# Does steam carry ruthenium away? A water enhancement test for RuO₂

A RuO₂ film at temperature $T$ loses ruthenium to a flowing gas as RuO₃, RuO₄ and perhaps a hydroxide, RuO₂(OH)₂. Comparing a wet run with a dry run tests for the hydroxide. The problems below build that test. At each **Predict** line, cover the solution and commit to an answer.

**Premises and conventions.**

- The gas is ideal and leaves the film in equilibrium with it. The film stays pure RuO₂ with activity 1.
- The three vapours named above are the only ruthenium carriers considered.
- Every pressure is divided by $p^\circ = 1$ bar, so the equilibrium constants are pure numbers. Write $x = p_{\mathrm{O_2}}/p^\circ$ and $w = p_{\mathrm{H_2O}}/p^\circ$, both taken in the gas leaving the film.
- Compared runs share the same temperature and the same volume $V$ of hot gas leaving the film.

## Problem 1. Three vapours, three pressure laws

Write the reaction that forms one molecule of each vapour from solid RuO₂, and find its equilibrium pressure. Then show how two dry runs separate the constants of RuO₃ and RuO₄.

**Predict:** the hydroxide contains as many oxygen atoms as RuO₄. Does its pressure follow the same power of $x$?

### Solution

Balancing Ru, O and H gives

$$\mathrm{RuO_2(s)} + \tfrac12\mathrm{O_2} \rightleftharpoons \mathrm{RuO_3(g)}, \qquad p_3 = K_3x^{1/2},$$

$$\mathrm{RuO_2(s)} + \mathrm{O_2} \rightleftharpoons \mathrm{RuO_4(g)}, \qquad p_4 = K_4x,$$

$$\mathrm{RuO_2(s)} + \mathrm{H_2O} + \tfrac12\mathrm{O_2} \rightleftharpoons \mathrm{RuO_2(OH)_2(g)}, \qquad p_h = K_h\,w\,x^{1/2}.$$

The powers differ. Water supplies one of the hydroxide's oxygen atoms, so O₂ has to supply one atom instead of two. The hydroxide therefore shares the half power of RuO₃.

In a dry run $w=0$, and the total ruthenium pressure is $p_d = K_3x^{1/2} + K_4x$. Divide by $x^{1/2}$:

$$q \equiv \frac{p_d}{\sqrt{x}} = K_3 + K_4\sqrt{x}.$$

This is a straight line in $\sqrt{x}$. Two dry runs at $x_1 \ne x_2$ give

$$K_4 = \frac{q_2-q_1}{\sqrt{x_2}-\sqrt{x_1}}, \qquad K_3 = q_1 - K_4\sqrt{x_1}.$$

## Problem 2. The wet/dry ratio

Find the ratio $\rho$ of the wet loss to the dry loss when both runs have the same $x$.

**Predict:** will oxygen cancel from the ratio completely, partly or not at all?

### Solution

Each vapour molecule carries one Ru atom. The amount of ruthenium removed by the hot gas volume $V$ is therefore

$$n = \frac{p^\circ V}{RT}\,(p_3+p_4+p_h).$$

The film remains RuO₂, so each Ru atom removed costs it one RuO₂ unit. Its mass loss is proportional to $n$, with the same factor in both runs. That factor and $p^\circ V/RT$ cancel:

$$\rho = \frac{K_3x^{1/2}+K_4x+K_hwx^{1/2}}{K_3x^{1/2}+K_4x}.$$

Dividing numerator and denominator by $x^{1/2}$ gives

$$\boxed{\rho = 1+\frac{K_h\,w}{K_3+K_4\sqrt{x}}}$$

Oxygen cancels partly. It drops out between the hydroxide and RuO₃, which share a power, and survives in the RuO₄ term.

## Problem 3. What oxygen does to the enhancement

At fixed $w$, how does the enhancement $\rho-1$ vary with $x$? At what oxygen pressure has it fallen to half its low-oxygen limit?

**Predict:** raising $x$ raises the hydroxide pressure. Does it raise the enhancement too?

### Solution

Differentiate the boxed result:

$$\frac{\partial(\rho-1)}{\partial x} = -\frac{K_hK_4\,w}{2\sqrt{x}\,\left(K_3+K_4\sqrt{x}\right)^2} < 0.$$

The enhancement falls. More oxygen does make more hydroxide, but the RuO₄ background grows by a higher power.

As $x\to0$, with RuO₂ still the solid present, the enhancement tends to $K_hw/K_3$. It is half of this when the denominator has doubled, which requires $K_4\sqrt{x}=K_3$, or

$$x_{1/2} = \left(\frac{K_3}{K_4}\right)^2.$$

At that oxygen pressure $p_3=p_4$. The two dry vapours then contribute equally to the background.

## Problem 4. The test that hides its own signal

An operator runs the dry test at oxygen pressure $x$. For the wet test, steam displaces some of the oxygen, which falls to $y<x$. The two losses come out equal. What is the true enhancement at $y$, and what value of $K_h$ has been hidden?

**Predict:** do equal losses show that $K_h=0$ here?

### Solution

They do not. Let $p_d(x)=K_3\sqrt{x}+K_4x$ be the dry pressure law. The apparent ratio is

$$\rho_{\mathrm{app}} = \frac{p_d(y)+K_hw\sqrt{y}}{p_d(x)} = \rho(y,w)\,\frac{p_d(y)}{p_d(x)}.$$

Since $p_d$ increases with oxygen, the last factor is below 1 and pulls the apparent ratio down. Setting $\rho_{\mathrm{app}}=1$ gives the true enhancement factor

$$\rho(y,w) = \frac{p_d(x)}{p_d(y)} > 1.$$

Solving the same condition for the constant gives

$$K_h^{\mathrm{hid}} = \frac{p_d(x)-p_d(y)}{w\sqrt{y}} = \frac{(\sqrt{x}-\sqrt{y})\left[K_3+K_4(\sqrt{x}+\sqrt{y})\right]}{w\sqrt{y}}.$$

The remedy is to hold oxygen fixed. In the dry run an inert gas takes the place of the steam, at the same total pressure.

## Problem 5. What a null result proves

Oxygen is now held fixed. Each measured loss equals the true loss times a factor between $1-\varepsilon$ and $1+\varepsilon$, with $0<\varepsilon<1$. The measured losses are equal. What does their ratio say about $K_h$, if $K_3$ and $K_4$ are known?

**Predict:** which pair of errors would best conceal a real enhancement?

### Solution

The best concealment is a wet loss that reads low and a dry loss that reads high. In general,

$$\rho_{\mathrm{obs}} \ge \rho\,\frac{1-\varepsilon}{1+\varepsilon}.$$

With $\rho_{\mathrm{obs}}=1$ this becomes

$$\rho \le \frac{1+\varepsilon}{1-\varepsilon}, \qquad \rho-1 \le \frac{2\varepsilon}{1-\varepsilon}.$$

Insert the boxed ratio from Problem 2:

$$\boxed{K_h \le K_{\max} = \frac{2\varepsilon}{1-\varepsilon}\,\frac{K_3+K_4\sqrt{x}}{w}}$$

The null result is an upper bound, and $K_h=0$ is one of the values it allows. Because $\Delta G_h^\circ=-RT\ln K_h$ for the hydroxide reaction of Problem 1, an upper bound on the constant is a lower bound on the reaction Gibbs energy:

$$\Delta G_h^\circ \ge -RT\ln K_{\max}.$$

## Problem 6. Choosing the wet gas

The wet gas consists of oxygen and steam with $x+w=P$, where $P$ is fixed. Which $x$ gives the tightest bound (a) for the fractional error of Problem 5, and (b) if instead each ruthenium pressure is measured to within a fixed amount $\pm a$?

**Predict:** will both kinds of error favour the same gas?

### Solution

**(a) Fractional error.** Substitute $w=P-x$:

$$K_{\max} = \frac{2\varepsilon}{1-\varepsilon}\,\frac{K_3+K_4\sqrt{x}}{P-x}.$$

As $x$ rises, the numerator grows and the denominator shrinks. The bound tightens steadily towards low oxygen, within the range where RuO₂ remains the solid.

**(b) Fixed error.** Equal readings now allow a true difference of at most $2a$ between the wet and dry pressures. That difference is the hydroxide pressure, so

$$K_h \le \frac{2a}{(P-x)\sqrt{x}}.$$

The tightest bound has the largest denominator:

$$\frac{d}{dx}\left[(P-x)\sqrt{x}\right] = \frac{P-3x}{2\sqrt{x}} = 0 \quad\Longrightarrow\quad x=\frac P3.$$

The bound there is $a(3/P)^{3/2}$. The two errors favour different gases: a fractional error rewards a large ratio of hydroxide to background, while a fixed error rewards a large hydroxide pressure.

The choice of $x$ at fixed $P$ is plotted for $P=1$ and an assumed ratio $K_3/K_4=$ 0.40, with each bound divided by its own value at $x=P/3$, so that the curves meet there by construction. The fractional-error bound keeps tightening towards low oxygen, whereas the fixed-error bound has its minimum at $x=P/3$ and loosens on both sides.

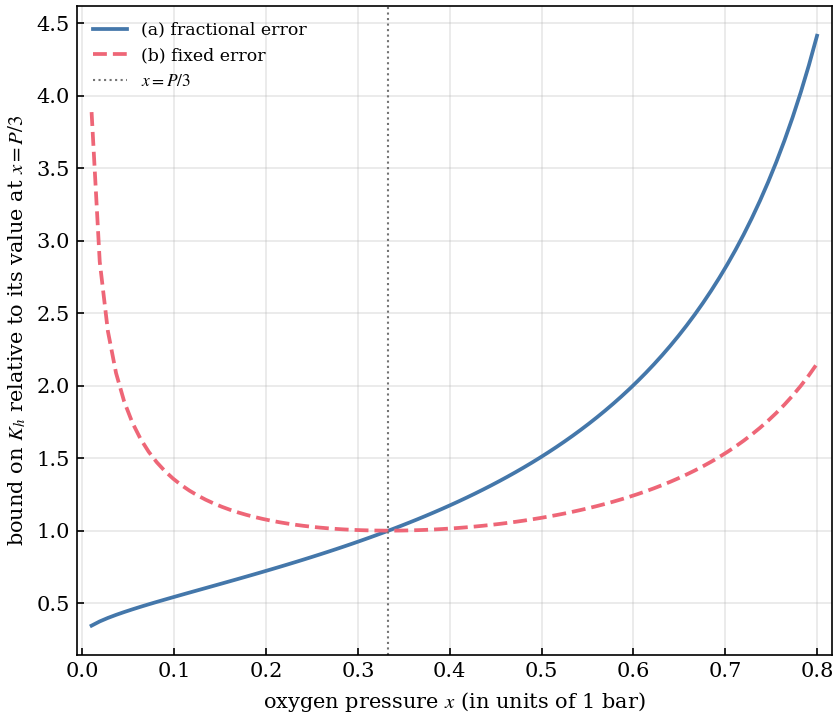

## Problem 7. A RuO₂ electrode film in humid oxygen

A model RuO₂ electrode film is tested at 1000 K. The wet gas holds 0.3 bar of O₂ and 0.7 bar of steam. In the dry gas, inert gas replaces the steam. The assumed constants are $K_3=$ 2 × 10⁻⁷ and $K_4=$ 5 × 10⁻⁷, and the assumed fractional error is $\varepsilon=$ 0.05. The two measured losses are equal.

1. Bound $K_h$ and $\Delta G_h^\circ$.
2. Find what would have been hidden if the dry run had used 1 bar of pure oxygen.
3. Bound the extra loss in service, at the same temperature, in humid oxygen with 0.97 bar of O₂ and 0.03 bar of steam.

**Predict:** the service gas has less steam and more oxygen than the test gas. Which of these changes lowers the possible enhancement?

### Solution

**1. The bound.** The dry ruthenium pressure is $p_d=$ 2.60 × 10⁻⁷ bar. Each cubic metre of hot gas then removes 0.415 mg of RuO₂ from the film, which sets the scale of the weighing. The error band allows an enhancement of at most 10.5 %, and Problem 5 gives

$K_h \le$ 7.13 × 10⁻⁸, $\quad\Delta G_h^\circ \ge$ 137 kJ/mol.

If $K_h$ sat exactly at this bound, the wet test gas would contain:

| Vapour | Pressure law | Pressure (bar) |
|---|---|---|
| RuO₃ | $K_3\sqrt{x}$ | 1.10 × 10⁻⁷ |
| RuO₄ | $K_4x$ | 1.50 × 10⁻⁷ |
| RuO₂(OH)₂ | $K_{\max}w\sqrt{x}$ | 2.73 × 10⁻⁸ |

**2. The faulty comparison.** With a dry run in 1 bar of pure oxygen, exactly equal true losses would correspond to $K_h^{\mathrm{hid}}=$ 1.15 × 10⁻⁶. This is 16.1 times the bound just found. The true wet/dry ratio at fixed oxygen would be 2.70, yet the operator would report no effect.

**3. Transfer to service.** Mark the service gas with primes. Putting $K_{\max}$ into the ratio of Problem 2 gives

$$\rho'-1 \le \frac{2\varepsilon}{1-\varepsilon}\,\frac{w'}{w}\,\frac{K_3+K_4\sqrt{x}}{K_3+K_4\sqrt{x'}}.$$

Both changes lower the possible enhancement: less steam reduces the second factor, and more oxygen reduces the third. For the model film, the hydroxide can add at most 0.309 % to the dry loss in this humid oxygen.

Part of this conclusion survives without the assumed $K_3$ and $K_4$. Whenever $x'\ge x$, the last factor is at most 1, so

$$\boxed{\rho'-1 \le \frac{2\varepsilon}{1-\varepsilon}\,\frac{w'}{w}}$$

Here that limit is 0.451 %. It needs the null result, the error band and the two steam pressures, together with the opening premises. A null test in steam-rich gas thus limits the fractional enhancement $\rho'-1$ in any gas at the same temperature that has at least as much oxygen, in proportion to its steam pressure.